# Zero peak against mean charge: the assumption of known cross-talk

**At the statement.** A silicon photomultiplier records $M$ independent light pulses, each giving a Poisson number of primary detections with mean $\mu>0$. Every avalanche independently triggers a Poisson number of further avalanches with mean $L$, where $0\le L<1$. The model has no dark counts, afterpulses or shortage of free cells, and each avalanche gives the same known charge, so a pulse is read as an avalanche count $K$. To leading order in $1/M$, the zero peak estimates $\mu$ with a smaller variance than the mean charge when

$$e^{\mu}-1<\frac{\mu}{1-L}.\tag{1}$$

The assumption examined here is that $L$ is known without error.

**At the left side.** Cross-talk needs a primary to start it, so a pulse is empty with probability $P_0=e^{-\mu}$, whatever $L$ is. The number $Z$ of empty pulses is binomial, and $Z/M$ has variance $P_0(1-P_0)/M$. The estimate is $-\ln(Z/M)$, with $Z=0$ replaced by 1 to keep it finite; that case has probability $(1-P_0)^M$. For $MP_0\gg1$, linearising the logarithm about $P_0$ gives

$$V_{\rm zero}=\frac{1-P_0}{MP_0}=\frac{e^{\mu}-1}{M}.$$

No value of $L$ has been used.

**At the right side.** One primary starts a cluster of $X$ avalanches, whose distribution is the Borel distribution. The cluster consists of that primary and a Poisson number of independent clusters of the same kind. A Poisson sum of copies of $X$, with $a$ terms on average, has mean $a\langle X\rangle$ and variance $a\langle X^2\rangle$. With $a=L$, this gives $\langle X\rangle=1+L\langle X\rangle$ and $\operatorname{Var}X=L\langle X^2\rangle$, so

$$\langle X\rangle=\frac1{1-L},\qquad \langle X^2\rangle=\frac1{(1-L)^3}.$$

With $a=\mu$, the count averaged over $M$ pulses obeys

$$\langle\bar K\rangle=\frac{\mu}{1-L},\qquad \operatorname{Var}\bar K=\frac{\mu}{(1-L)^3M}.$$

**Where the assumption enters.** The estimate $(1-L)\bar K$ is unbiased and has variance

$$V_{\rm known}=(1-L)^2\operatorname{Var}\bar K=\frac{\mu}{(1-L)M},$$

which yields (1). Taking $1-L$ outside the variance treats it as a constant. A measured factor has a variance of its own.

**What replaces it.** Let a calibration record $N$ clusters, each started by a single primary, with the same $L$, independent of one another and of the light pulses. If they contain $S$ avalanches in total, $R=N/S$ estimates $1-L$, and the mean-charge estimate becomes $\hat\mu=R\bar K$.

**How to average a reciprocal.** The branching rule gives the generating function $G(z)=\langle z^X\rangle$ as the solution of $G=z\,e^{L(G-1)}$, and $\langle z^S\rangle=G^N$. Use

$$\frac1S=\int_0^1 z^S\,\frac{dz}{z},\qquad \frac1{S^2}=\int_0^1(-\ln z)\,z^S\,\frac{dz}{z},$$

and change variable to $g=G(z)$, which rises from 0 to 1. Then $-\ln z=L(g-1)-\ln g$ and $dz/z=(1/g-L)\,dg$. Averaging and integrating give

$$\left\langle\frac1S\right\rangle=\frac1N-\frac{L}{N+1},$$

$$\left\langle\frac1{S^2}\right\rangle=\frac1{N^2}-\frac{L}{(N+1)^2}-\frac{L}{N(N+1)}+\frac{L^2}{(N+1)(N+2)}.$$

Hence

$$\langle R\rangle=1-L+\frac{L}{N+1},\qquad \operatorname{Var}R=\frac{NL}{(N+1)^2}\left(1-\frac{NL}{N+2}\right).\tag{2}$$

**The first correction.** Because $R$ and $\bar K$ are independent,

$$\operatorname{Var}\hat\mu=\left(\langle R\rangle^2+\operatorname{Var}R\right)\operatorname{Var}\bar K+\langle\bar K\rangle^2\operatorname{Var}R.\tag{3}$$

For large $N$, (2) gives $\operatorname{Var}R\simeq L(1-L)/N$. Dropping terms of order $1/(MN)$ and $1/N^2$ leaves

$$\operatorname{Var}\hat\mu\simeq\frac{\mu}{(1-L)M}+\frac{\mu^2L}{(1-L)N}=V_{\rm known}\left(1+\frac{\mu LM}{N}\right).\tag{4}$$

The added term does not fall with $M$, since every pulse is rescaled by the same $R$. Its ratio to $V_{\rm known}$ grows in proportion to the brightness $\mu$.

Equation (2) also gives a relative bias $L/[(1-L)(N+1)]$. Its square is of order $1/N^2$, so (4) is the mean-square error to first order as well.

**The amended criterion.** To this order the zero peak wins when

$$e^{\mu}-1<\frac{\mu}{1-L}\left(1+\frac{\mu LM}{N}\right).$$

Where known cross-talk would favour the mean charge, the ranking therefore reverses for $N<N_*$, with

$$N_*=\frac{\mu LM}{(1-L)(e^{\mu}-1)/\mu-1}.$$

**The size for bright light pulses.** Take $\mu$ = 4 and $L$ = 0.15, with an assumed run of $M$ = 10000 pulses, of which 183 are empty on average. The standard deviations are $\sqrt{V_{\rm zero}}$ = 0.0732 and $\sqrt{V_{\rm known}}$ = 0.0217, so known cross-talk favours the mean charge by a factor of 11.4 in variance. For three assumed calibration sizes the model gives:

| $N$ | Added variance over $V_{\rm known}$, $\mu LM/N$ | Standard deviation from (4) | Standard deviation from (2) and (3) |
|---|---|---|---|
| 10000 | 0.6 | 0.0274 | 0.0274 |
| 2000 | 3.0 | 0.0434 | 0.0434 |
| 500 | 12.0 | 0.0782 | 0.0781 |

In the last row, the terms dropped from (4) lower the variance by 0.30 %, and the bias is 0.035 % of $\mu$.

A calibration with as many clusters as there are light pulses thus adds 60 % to the variance, and holding the addition to one tenth takes $N=10\mu LM$ = 60000 clusters. The mean charge keeps its lead in the first two rows. The zero peak wins in the third, which lies below the first-order threshold $N_*$ = 578.

The calibration size $N$ varies continuously in the figure, which shows the standard deviations of the estimates at fixed $\mu$ = 4, $L$ = 0.15 and $M$ = 10000. As $N$ grows, that of the mean charge falls below the constant zero-peak value near $N_*$, but it approaches $\sqrt{V_{\rm known}}$ only for $N$ well above $\mu LM$ = 6000. The first-order result (4) is barely distinguishable from that of (2) and (3) over the whole range.

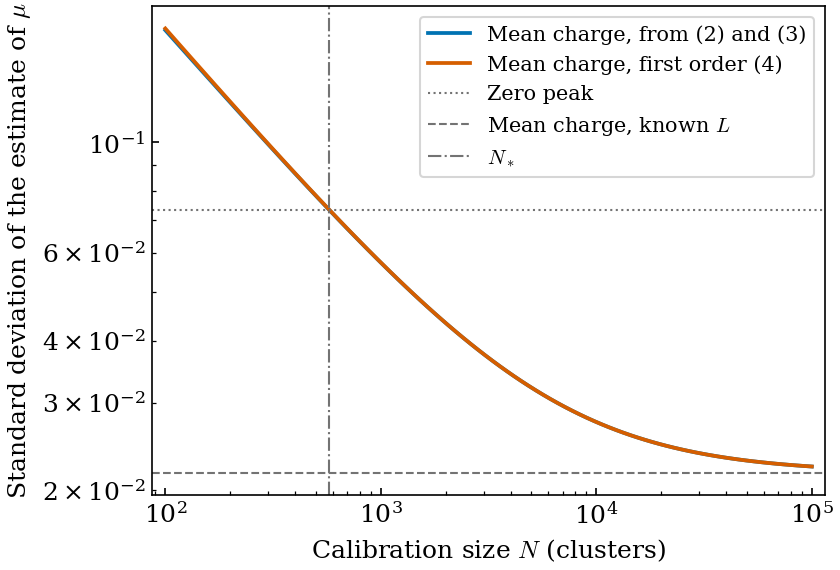

